# Generalised Kohn theorem for a parabolic dot: comments on the proof

**Statement.** $N$ carriers of equal mass $m$ and equal charge $q$ sit in a circular parabolic dot, in a magnetic field perpendicular to the plane. To first order in a uniform oscillating in-plane electric field, the absorbed quanta are

$$\hbar\omega_\pm=\hbar\left(\Omega\pm\tfrac12\omega_c\right),\qquad \Omega=\sqrt{\omega_0^2+\tfrac14\omega_c^2},\qquad \omega_c=\frac{qB}{m},$$

for every $N$ and every interaction that depends on the separations of the carriers. To all orders, the drive leaves the relative motion untouched, and the energy changes by integer combinations of these two quanta.

## Comment 1. What the Hamiltonian contains

Holes are treated as particles of charge $q=+e$ in a single band with an isotropic in-plane mass $m$. Their motion is confined to the $xy$ plane, $\mathbf B=B\hat{\mathbf z}$ with $B>0$, and SI units are used. With $\boldsymbol\pi_j=\mathbf p_j-q\mathbf A(\mathbf r_j)$,

$$H=\sum_{j=1}^N\left[\frac{\boldsymbol\pi_j^2}{2m}+\frac12 m\omega_0^2\mathbf r_j^2\right]+\sum_{i<j}V(\mathbf r_i-\mathbf r_j)+H_s .$$

Here $\omega_0>0$, and $H_s$ acts on the spins alone, so a uniform Zeeman term is included. A term that couples spin to momentum or position is excluded by premise.

The function $V$ is free. For example, a conducting plane parallel to the dot at distance $d$, in a homogeneous dielectric of constant $\varepsilon$, gives

$$V(\mathbf r)=\frac{q^2}{4\pi\varepsilon_0\varepsilon}\left(\frac1{r}-\frac1{\sqrt{r^2+4d^2}}\right).$$

This is still a function of the separation. The interaction of each carrier with its own image is the same at every point of the plane and adds a constant to $H$.

## Comment 2. The drive sees one coordinate

Describe the field by the scalar potential $-\mathbf E(t)\cdot\mathbf r$, with $\mathbf E$ uniform over the dot. The added energy is

$$W(t)=-q\,\mathbf E(t)\cdot\sum_j\mathbf r_j=-Q\,\mathbf E(t)\cdot\mathbf R,\qquad \mathbf R=\frac1N\sum_j\mathbf r_j,\quad Q=Nq .$$

Equal charges are used here: they make the dipole moment proportional to the centre of mass $\mathbf R=(X,Y)$. What remains is to find how $\mathbf R$ moves under $H$.

## Comment 3. Why the interaction drops out

Let $\boldsymbol\Pi=\sum_j\boldsymbol\pi_j$ and $M=Nm$. The interaction commutes with $\mathbf R$, since both are functions of position. For the momentum,

$$\Big[V(\mathbf r_i-\mathbf r_j),\sum_k\mathbf p_k\Big]=i\hbar\,(\nabla_i+\nabla_j)V(\mathbf r_i-\mathbf r_j)=0,$$

because the two gradients are opposite. The vector potentials in $\boldsymbol\Pi$ are functions of position and commute with $V$ as well. Thus $V$ contributes nothing to the commutators of $H$ with $\mathbf R$ and $\boldsymbol\Pi$.

## Comment 4. The equations close

The curl of $\mathbf A$ gives $[\pi_{jx},\pi_{ky}]=i\hbar qB\,\delta_{jk}$ in any gauge. Summing over carriers,

$$[\Pi_x,\Pi_y]=i\hbar M\omega_c,\qquad [X,\Pi_x]=[Y,\Pi_y]=i\hbar,\qquad [X,\Pi_y]=[Y,\Pi_x]=0 .$$

The kinetic and confining terms then give

$$[H,\mathbf R]=-\frac{i\hbar}{M}\boldsymbol\Pi,$$

$$[H,\Pi_x]=-i\hbar\omega_c\Pi_y+i\hbar M\omega_0^2X,\qquad [H,\Pi_y]=i\hbar\omega_c\Pi_x+i\hbar M\omega_0^2Y .$$

Equal masses enter in the first relation, where $\sum_j\boldsymbol\pi_j/m$ becomes $\boldsymbol\Pi/m$. The parabolic shape enters in the other two, where a sum of forces linear in $\mathbf r_j$ becomes a force linear in $\mathbf R$.

For circular symmetry, combine the components as $Z=X+iY$ and $\Pi=\Pi_x+i\Pi_y$:

$$[H,MZ]=-i\hbar\,\Pi,\qquad [H,\Pi]=-\hbar\omega_c\Pi+i\hbar\omega_0^2\,MZ .$$

## Comment 5. Where the two frequencies come from

Seek a combination $C=\Pi+\lambda MZ$ with $[H,C]=\hbar\nu C$. Comparing the coefficients of $\Pi$ and $MZ$,

$$\nu=-\omega_c-i\lambda,\qquad \nu\lambda=i\omega_0^2 .$$

Elimination of $\lambda$ gives

$$\nu^2+\omega_c\nu-\omega_0^2=0,\qquad \nu=-\tfrac12\omega_c\pm\Omega .$$

The roots are $\nu=\omega_-$ and $\nu=-\omega_+$. Both $\omega_+$ and $\omega_-$ are positive because $\Omega>|\omega_c|/2$. They satisfy

$$\omega_+\omega_-=\omega_0^2,\qquad \omega_++\omega_-=2\Omega,\qquad \omega_+-\omega_-=\omega_c .$$

With $\lambda=i\omega_0^2/\nu$ the two operators are

$$C_+=\Pi-i\omega_-MZ,\qquad [H,C_+]=-\hbar\omega_+C_+,$$

$$C_-=\Pi+i\omega_+MZ,\qquad [H,C_-]=+\hbar\omega_-C_- .$$

So $C_+$ removes a quantum $\hbar\omega_+$, while $C_-$ adds a quantum $\hbar\omega_-$.

## Comment 6. Normalising the ladder operators

From Comment 4, $[\Pi,\Pi^\dagger]=2\hbar M\omega_c$, $[Z,\Pi^\dagger]=2i\hbar$ and $[\Pi,Z^\dagger]=-2i\hbar$, while $[Z,\Pi]=[Z,Z^\dagger]=0$. For $\lambda=i\mu$ with real $\mu$ this yields

$$[C,C^\dagger]=2\hbar M(\omega_c-2\mu).$$

Putting $\mu=-\omega_-$ gives $[C_+,C_+^\dagger]=4\hbar M\Omega$, and $\mu=\omega_+$ gives $[C_-,C_-^\dagger]=-4\hbar M\Omega$. Define therefore

$$a_+=\frac{C_+}{\sqrt{4\hbar M\Omega}},\qquad a_-^\dagger=\frac{C_-}{\sqrt{4\hbar M\Omega}},\qquad [a_\pm,a_\pm^\dagger]=1 .$$

The two modes are independent:

$$[C_+,C_-^\dagger]=2\hbar M(\omega_c-\omega_++\omega_-)=0,\qquad [C_+,C_-]=0 .$$

Since $C_--C_+=2i\Omega MZ$, the coordinate is

$$Z=iL\,(a_+-a_-^\dagger),\qquad L=\sqrt{\frac{\hbar}{M\Omega}} .$$

## Comment 7. Separation without relative coordinates

Take the Hamiltonian of one particle with the total mass and the total charge,

$$H_{\rm cm}=\frac{\boldsymbol\Pi^2}{2M}+\frac12M\omega_0^2\mathbf R^2 .$$

For $\lambda=i\mu$ the symmetrised product is

$$\tfrac12(CC^\dagger+C^\dagger C)=\boldsymbol\Pi^2+\mu^2M^2\mathbf R^2+2\mu M(X\Pi_y-Y\Pi_x).$$

Weight the product for $C_+$ with $\omega_+$ and the one for $C_-$ with $\omega_-$, then add. The last terms cancel, because their coefficients are $-2M\omega_+\omega_-$ and $+2M\omega_-\omega_+$. The rest is $2\Omega(\boldsymbol\Pi^2+M^2\omega_0^2\mathbf R^2)=4M\Omega H_{\rm cm}$. Hence

$$H_{\rm cm}=\hbar\omega_+\left(a_+^\dagger a_++\tfrac12\right)+\hbar\omega_-\left(a_-^\dagger a_-+\tfrac12\right).$$

This form gives $[H_{\rm cm},C_\pm]=[H,C_\pm]$. The difference $H_{\rm rel}=H-H_{\rm cm}$ therefore commutes with $a_\pm$ and $a_\pm^\dagger$. It contains the whole interaction and the spin term. Joint eigenstates $|n_+,n_-,\beta\rangle$ exist, with $n_\pm=0,1,2,\dots$ and

$$E=\hbar\omega_+\left(n_++\tfrac12\right)+\hbar\omega_-\left(n_-+\tfrac12\right)+\varepsilon_\beta ,$$

where $\varepsilon_\beta$ is an eigenvalue of $H_{\rm rel}$ and $\beta$ labels its eigenstates.

## Comment 8. The Pauli principle is respected

$C_+$ and $C_-$ are sums over all carriers with equal weights, so they commute with every permutation of the carriers. Applied to an antisymmetric state they give an antisymmetric state or zero. The ladders thus exist within the physical states of identical fermions, and no extra selection rule arises from exchange.

## Comment 9. The selection rule and its strength

With $\mathcal E=E_x+iE_y$ the drive reads

$$W=-\frac Q2\left(Z\mathcal E^*+Z^\dagger\mathcal E\right).$$

It is linear in the ladder operators. A first-order transition therefore changes one of $n_+$, $n_-$ by one and keeps $\beta$. The absorbed energies are $\hbar\omega_+$ and $\hbar\omega_-$.

Both lines have strength in every initial state. With $X=(Z+Z^\dagger)/2$, the upward matrix elements obey

$$|\langle n_\pm+1|X|n_\pm\rangle|^2=\frac{\hbar}{4M\Omega}(n_\pm+1).$$

The downward ones have $n_\pm$ in place of $n_\pm+1$. Summed over all final states $f$,

$$\sum_f(E_f-E_i)|\langle f|X|i\rangle|^2=\frac{\hbar}{4M\Omega}\,\hbar(\omega_++\omega_-)=\frac{\hbar^2}{2M}.$$

The double commutator requires the same total: $\tfrac12\langle i|[X,[H,X]]|i\rangle=\hbar^2/2M$. The two modes exhaust the sum rule.

The number of carriers enters the intensity. From $n_\pm=0$ the squared transition dipole along $x$ is

$$Q^2\frac{\hbar}{4M\Omega}=N\,\frac{q^2\hbar}{4m\Omega}.$$

## Comment 10. Beyond first order

$W(t)$ is built from $a_\pm$ and $a_\pm^\dagger$, so it commutes with $H_{\rm rel}$ at all times. The evolution operator factorises into a centre-of-mass part and $\exp(-iH_{\rm rel}t/\hbar)$. The populations of the states $\beta$ stay constant for any field strength. The energy can change by $\hbar(k_+\omega_++k_-\omega_-)$ with integers $k_\pm$, which is how a strong drive climbs the two ladders.

The resonance frequencies do not shift with field strength. Heisenberg's equations are

$$\dot a_+=-i\omega_+a_++\frac{QL}{2\hbar}\mathcal E,\qquad \dot a_-=-i\omega_-a_-+\frac{QL}{2\hbar}\mathcal E^* .$$

For $\mathcal E=\mathcal E_0e^{-i\omega t}$, with $\omega$ of either sign and away from resonance, the driven parts are

$$a_+:\ \frac{QL}{2\hbar}\,\frac{-i\,\mathcal E}{\omega_+-\omega},\qquad a_-:\ \frac{QL}{2\hbar}\,\frac{-i\,\mathcal E^*}{\omega_-+\omega}.$$

Inserted in $Z=iL(a_+-a_-^\dagger)$ they give

$$Z_{\rm driven}=\frac{Q}{2M\Omega}\left[\frac1{\omega_+-\omega}+\frac1{\omega_-+\omega}\right]\mathcal E=\frac qm\,\frac{\mathcal E_0e^{-i\omega t}}{(\omega_+-\omega)(\omega_-+\omega)} .$$

Neither $N$ nor $V$ appears. Positive $\omega$ is a field that turns clockwise for a viewer looking against $\mathbf B$. For holes this sense drives the upper resonance, at $\omega=\omega_+$, and the opposite sense drives the lower one, at $\omega=-\omega_-$. A linearly polarised field contains both senses and reaches both resonances.

## Comment 11. Which premise fixes what

Replace the circular confinement by $\tfrac12m(\omega_x^2x^2+\omega_y^2y^2)$. The commutators of Comment 4 still close on $MX$, $MY$, $\Pi_x$, $\Pi_y$, with coefficients free of $N$ and $V$. Independence of carrier number and interaction therefore needs the parabolic shape but not the circular one. The circular shape fixes the particular frequencies $\Omega\pm\omega_c/2$.

## Comment 12. Numerical illustration: a germanium hole dot

Take a model dot with an assumed in-plane hole mass of 0.06 $m_e$ and an assumed confinement quantum $\hbar\omega_0$ of 2 meV. It holds 6 holes in a perpendicular field of 1 T.

The interaction is an unscreened-by-gates Coulomb repulsion with the static dielectric constant of Ge, 16.2 (compiled value, Ioffe Institute, 300 K), taken over as the constant of the model. At the separation $\sqrt{\hbar/m\omega_0}$, which is 25.2 nm, the repulsion of two holes is 3.53 meV. This exceeds the confinement quantum, so the interaction is no small correction on the scale of the orbital energies.

The absorption lines nevertheless follow from $m$, $\omega_0$ and $B$ alone:

| Quantity | Value |
|---|---|
| $\hbar\omega_c$ | 1.93 meV |
| $\hbar\Omega$ | 2.22 meV |
| upper line $\hbar\omega_+$ | 3.19 meV, or 770 GHz |
| lower line $\hbar\omega_-$ | 1.26 meV, or 304 GHz |

A single hole in the same model dot has the same two lines. The hole number appears in the transition dipole: divided by $e$, it is 29.3 nm for the 6 holes and 12.0 nm for one hole, each starting from $n_+=n_-=0$.

The two absorption lines start together at $\hbar\omega_0$ in zero field and move apart as $B$ grows: the upper one approaches the cyclotron quantum $\hbar\omega_c$ from above, while the lower one sinks towards zero. Plotted are $\hbar\omega_\pm$ and $\hbar\omega_c$ against $B$, with the mass held at 0.06 $m_e$ and $\hbar\omega_0$ at 2 meV; the vertical line marks the field of 1 T used in the table.

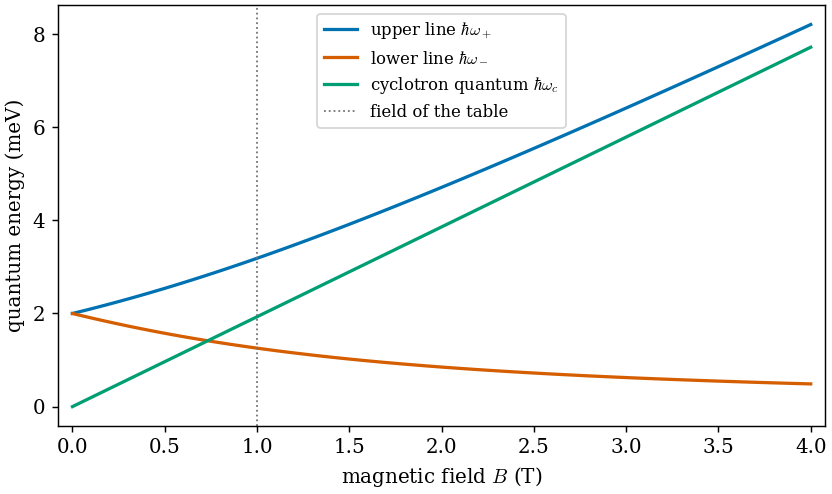

